QUESTION: Resolvent identities and the Born-Neumann series for a dot level coupled to a few lead states

I have a model of one quantum dot level |d⟩, with energy ε_d, coupled to three discrete lead states |k⟩, k = 1, 2, 3, with energies ε_k. There is one electron, and spin is left out. The four states are orthonormal, and

H = H0 + V
H0 = ε_d |d⟩⟨d| + Σ_k ε_k |k⟩⟨k|
V = Σ_k t_k ( |d⟩⟨k| + |k⟩⟨d| )

with real t_k, not all zero. I define G(z) = (z − H)⁻¹ and G0(z) = (z − H0)⁻¹ for complex z, and I want to prove

(1) G(z) − G(w) = (w − z) G(z) G(w)
(2) G = G0 + G0 V G
(3) G = G0 + G0 T G0, with T = V (1 − G0 V)⁻¹
(4) G = G0 + G0 V G0 + G0 V G0 V G0 + ... if ‖V G0(z)‖ < 1, which is guaranteed if ‖V‖ < dist(z, spectrum of H0).

Can these be derived in two independent ways, and what does each way assume? And if ‖V‖ exceeds the distance, must the series diverge?

ANSWER

All four statements hold. The answer to the last question is no: the norm condition is sufficient, and the dot model below has a point z where it fails and the series still converges.

Conventions: ‖A‖ is the operator norm, the largest value of ‖Aψ‖ over unit vectors ψ. Where no argument is written, all resolvents are taken at the same z. In (1), z and w lie off the spectrum of H. In (2) and (3), z lies off the spectra of both H and H0. In (4), z lies off the spectrum of H0, and the proof shows that it is then off the spectrum of H too.

ROUTE 1: ALGEBRA OF INVERSES

Step 1. For invertible A and B,

A⁻¹ − B⁻¹ = A⁻¹ (B − A) B⁻¹,

as multiplying out the right side shows.

Take A = z − H and B = w − H. Then B − A = w − z, a number, and the result is (1).

Take A = z − H0 and B = z − H. Then B − A = −V, so G0 − G = −G0 V G, which is (2).

Step 2. To bring in T, factor

1 − G0 V = G0 (z − H0 − V) = G0 (z − H).

Both factors are invertible, so

(1 − G0 V)⁻¹ = G (z − H0).

Multiply by V on the left and by G0 on the right:

T G0 = V G (z − H0) G0 = V G.

Hence G0 T G0 = G0 V G, and (2) turns into (3).

Step 3. For the series, write K = V G0 and suppose ‖K‖ < 1. If (1 − K)φ = 0, then ‖φ‖ = ‖Kφ‖ ≤ ‖K‖ ‖φ‖, which forces φ = 0. In a finite-dimensional space this makes 1 − K invertible. Since

z − H = (1 − K)(z − H0),

z − H is invertible as well, and G = G0 (1 − K)⁻¹.

Let S_M be the sum of G0 Kⁿ from n = 0 to n = M. The finite sum telescopes:

(1 + K + ... + K^M)(1 − K) = 1 − K^(M+1).

Multiply by G0 on the left and by (1 − K)⁻¹ on the right. Because (1 − K)⁻¹ commutes with powers of K,

S_M = G − G K^(M+1).

The remainder is therefore G − S_M = G (V G0)^(M+1), and its norm is at most ‖G‖ ‖K‖^(M+1). This tends to zero as M grows, which proves the series in (4).

Step 4. It remains to bound ‖K‖. H0 is Hermitian, so G0 is diagonal in an orthonormal basis with entries 1/(z − ε_j), where j runs over d, 1, 2, 3. Its norm is the largest modulus among them:

‖G0(z)‖ = 1 / dist(z, spectrum of H0).

From ‖V G0‖ ≤ ‖V‖ ‖G0‖ it follows that ‖V‖ < dist(z, spectrum of H0) implies ‖V G0‖ < 1.

ROUTE 2: TIME EVOLUTION, THEN ANALYTICITY IN THE COUPLING

Step 1. Let U(t) = exp(−iHt/ħ) and U0(t) = exp(−iH0t/ħ). Both are unitary, so for Im z > 0 the following integral converges, and integrating the exponential gives

G(z) = −(i/ħ) ∫₀^∞ dt e^(izt/ħ) U(t).

The same holds for G0 with U0.

Step 2. For (1), take Im z > 0, Im w > 0 and z ≠ w. Since U(s) U(t) = U(s + t),

G(z) G(w) = −(1/ħ²) ∫₀^∞ ds ∫₀^∞ dt e^(i(zs + wt)/ħ) U(s + t).

Put u = s + t. At fixed u, s runs from 0 to u, and

∫₀^u ds e^(izs/ħ) e^(iw(u − s)/ħ) = [ħ / (i(z − w))] (e^(izu/ħ) − e^(iwu/ħ)).

By Step 1, the integral of e^(izu/ħ) U(u) over u from 0 to ∞ equals iħ G(z). So

G(z) G(w) = −(1/ħ²) · [ħ / (i(z − w))] · iħ [G(z) − G(w)] = −[G(z) − G(w)] / (z − w),

which is (1). For z = w both sides of (1) vanish.

Step 3. For (2), differentiate a product of the two evolutions:

d/ds [ U0(t − s) U(s) ] = (i/ħ) U0(t − s) (H0 − H) U(s) = −(i/ħ) U0(t − s) V U(s).

Integrate from s = 0 to s = t:

U(t) − U0(t) = −(i/ħ) ∫₀^t ds U0(t − s) V U(s).

Multiply by −(i/ħ) e^(izt/ħ) and integrate over t from 0 to ∞. The right side is a convolution, so its transform is the product of the separate transforms:

G − G0 = G0 V G.

Starting from U(t − s) U0(s) instead gives, by the same steps, the mirror form

(2') G − G0 = G V G0.

Step 4. So far the imaginary parts were positive. Each matrix element of G or G0 is a cofactor divided by a determinant, hence a rational function of its energy argument. Two rational functions that agree on a half-plane agree wherever both are defined. This extends (2) and (2') to every z off both spectra. Applied first to z and then to w, it extends (1) to all z and w off the spectrum of H.

Step 5. For (3), use (2) to compute

(1 − G0 V)(1 + G V) = 1 + (G − G0 − G0 V G) V = 1.

In finite dimension a right inverse is the inverse, so T = V (1 + G V) = V + V G V. Then, by (2'),

G0 T G0 = G0 V (G0 + G V G0) = G0 V G,

and (2) gives (3).

Step 6. For (4), fix z off the spectrum of H0 and scale the coupling:

G_λ = (z − H0 − λV)⁻¹.

Its matrix elements are rational in λ and regular at λ = 0, so G_λ has a Taylor series with matrix coefficients C_n. For small real λ, identity (2) holds with λV in place of V:

G_λ = G0 + λ G0 V G_λ.

Equating powers of λ gives C_0 = G0 and C_n = G0 V C_(n−1). Therefore C_n = G0 (V G0)ⁿ, and at λ = 1 the Taylor series is the series in (4).

The Taylor series of a rational function converges inside the circle that reaches its nearest pole. A pole of G_λ requires det(z − H0 − λV) = 0, so there is a nonzero ψ with

(z − H0) ψ = λ V ψ.

Set φ = (z − H0)ψ, which is nonzero. Then φ = λ V G0 φ, and so |λ| ‖V G0‖ ≥ 1. If ‖V G0‖ < 1, every pole has |λ| > 1. The point λ = 1 then lies inside the circle, and (4) follows.

The distance condition comes from the same equation. In the eigenbasis of H0,

‖(z − H0)ψ‖² = Σ_j |z − ε_j|² |ψ_j|² ≥ dist² ‖ψ‖²,

so a pole must satisfy |λ| ‖V‖ ≥ dist. If ‖V‖ < dist, again every pole has |λ| > 1. This bound uses neither a geometric sum nor the norm of G0.

WHAT EACH ROUTE ASSUMES

Route 1:
- For (1), (2) and (3): that the operators being inverted are invertible. Hermiticity is not used.
- For the series: finite dimension, in the step from "1 − K has no null vector" to "1 − K is invertible", and ‖V G0‖ < 1.
- For the distance condition: that H0 is Hermitian. V need not be.

Route 2:
- For the time integrals: that H0 and V are Hermitian and independent of time, so that U and U0 are unitary and U(s)U(t) = U(s + t).
- For the continuation in z and w, and for the series in λ: finite dimension, which makes the matrix elements rational functions.
- For the distance condition: an orthonormal eigenbasis of H0.

The distance condition needs its assumption on H0. Take the two-by-two matrix H0 with a single nonzero entry κ > 0 in the upper right corner. Its spectrum is {0}, so dist = |z|. Its resolvent has the upper right entry κ/z², so ‖G0(z)‖ ≥ κ/|z|², which exceeds 1/dist as soon as κ > |z|. Statements (1) to (3) still hold for such an H0 by Route 1.

THE DOT: WHERE THE SERIES CONVERGES

For this model the pole equation of Route 2 can be solved. Its components are

(z − ε_k) ψ_k = λ t_k ψ_d
(z − ε_d) ψ_d = λ Σ_k t_k ψ_k.

Here ψ_d is nonzero, since otherwise every ψ_k would vanish too. Eliminating the lead components gives

z − ε_d = λ² Δ(z), with Δ(z) = Σ_k t_k² / (z − ε_k).

The same elimination applied to (z − H0 − λV) G_λ = 1 gives the dot element

⟨d|G_λ|d⟩ = 1 / (z − ε_d − λ² Δ(z)).

Define r = Δ(z)/(z − ε_d) and q = |r|. Poles lie at |λ| = 1/√q, or nowhere if q = 0. If q < 1, the full matrix series converges at λ = 1. If q ≥ 1, it diverges, because the dot element is then a geometric series in r whose terms do not tend to zero. So for this model the series converges if and only if q < 1.

The norm of V follows from

‖Vψ‖² = |Σ_k t_k ψ_k|² + τ² |ψ_d|² ≤ τ² ‖ψ‖², with τ² = Σ_k t_k².

Equality holds for ψ = |d⟩, so ‖V‖ = τ.

Now take assumed model parameters: ε_d = 0 meV, lead energies −1, 0.5 and 1.5 meV, and couplings t_k = 0.2, 0.3 and 0.2 meV. They give ‖V‖ = 0.412 meV.

Evaluate at z = ε_d + iy with y > 0. The nearest eigenvalue of H0 is ε_d, so dist = y and ‖V G0‖ ≤ τ/y. The vector V G0|d⟩ has norm τ/y, so ‖V G0‖ = τ/y = ‖V‖/dist at these points, and both conditions in (4) coincide.

Summing the series from n = 0 to n = 7 keeps the powers 1, r, r², r³ in the dot element, because odd orders in V do not return the electron to the dot. The relative error of the sum is therefore q⁴.

y = 0.6 meV: ‖V‖/dist = 0.687, q = 0.223, relative error 0.00246
y = 0.3 meV: ‖V‖/dist = 1.37, q = 0.515, relative error 0.0702
y = 0.1 meV: ‖V‖/dist = 4.12, q = 1.65, relative error 7.42

At the first point the norm condition holds, and the series converges as (4) guarantees. At the second the norm condition fails, yet q < 1 and the series converges. At the third q > 1 and the series diverges, while (1), (2) and (3) remain valid there, since z is off the real axis and hence off both spectra.

‖V‖/dist and q are plotted on a logarithmic scale against y at z = ε_d + iy, with the level energies and couplings held at the values above. As y decreases, ‖V‖/dist reaches 1 first, at y = τ = 0.412 meV, and q reaches 1 only at a smaller y. Between these two crossings the norm condition fails but the series still converges.

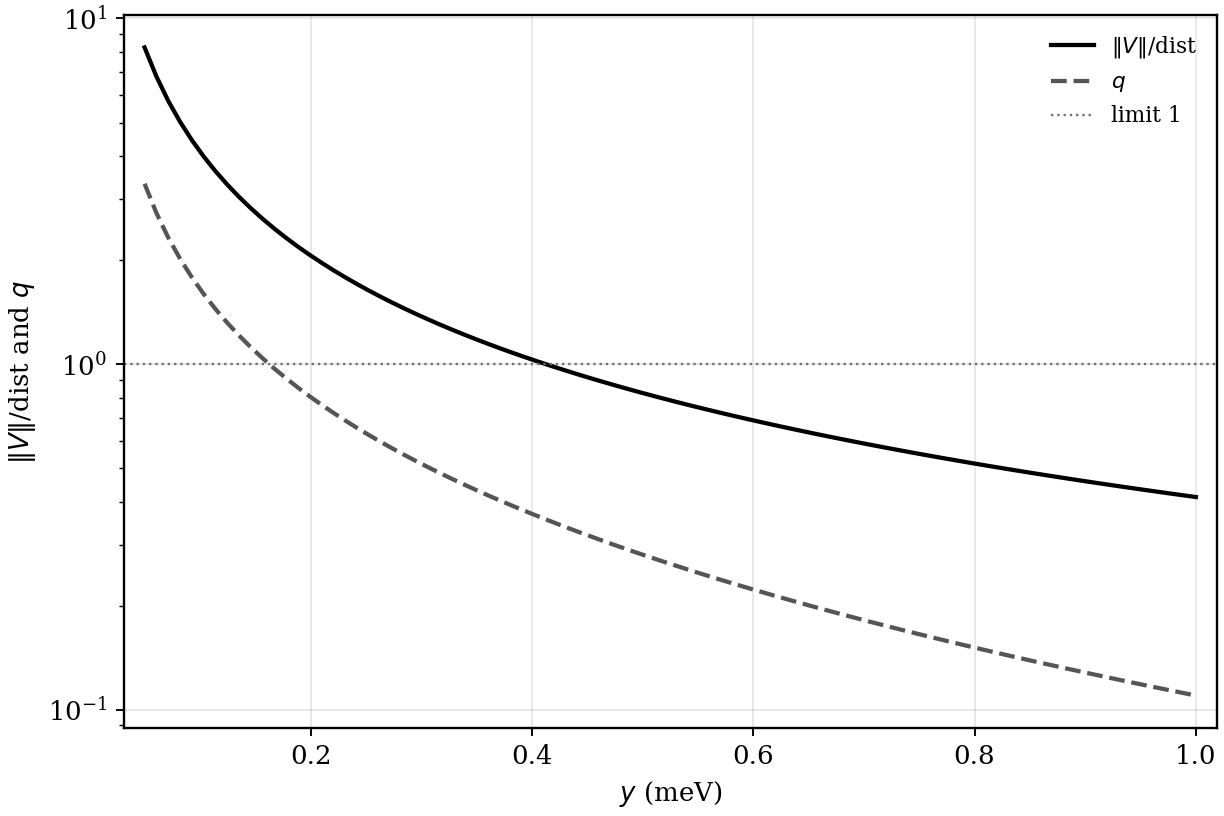

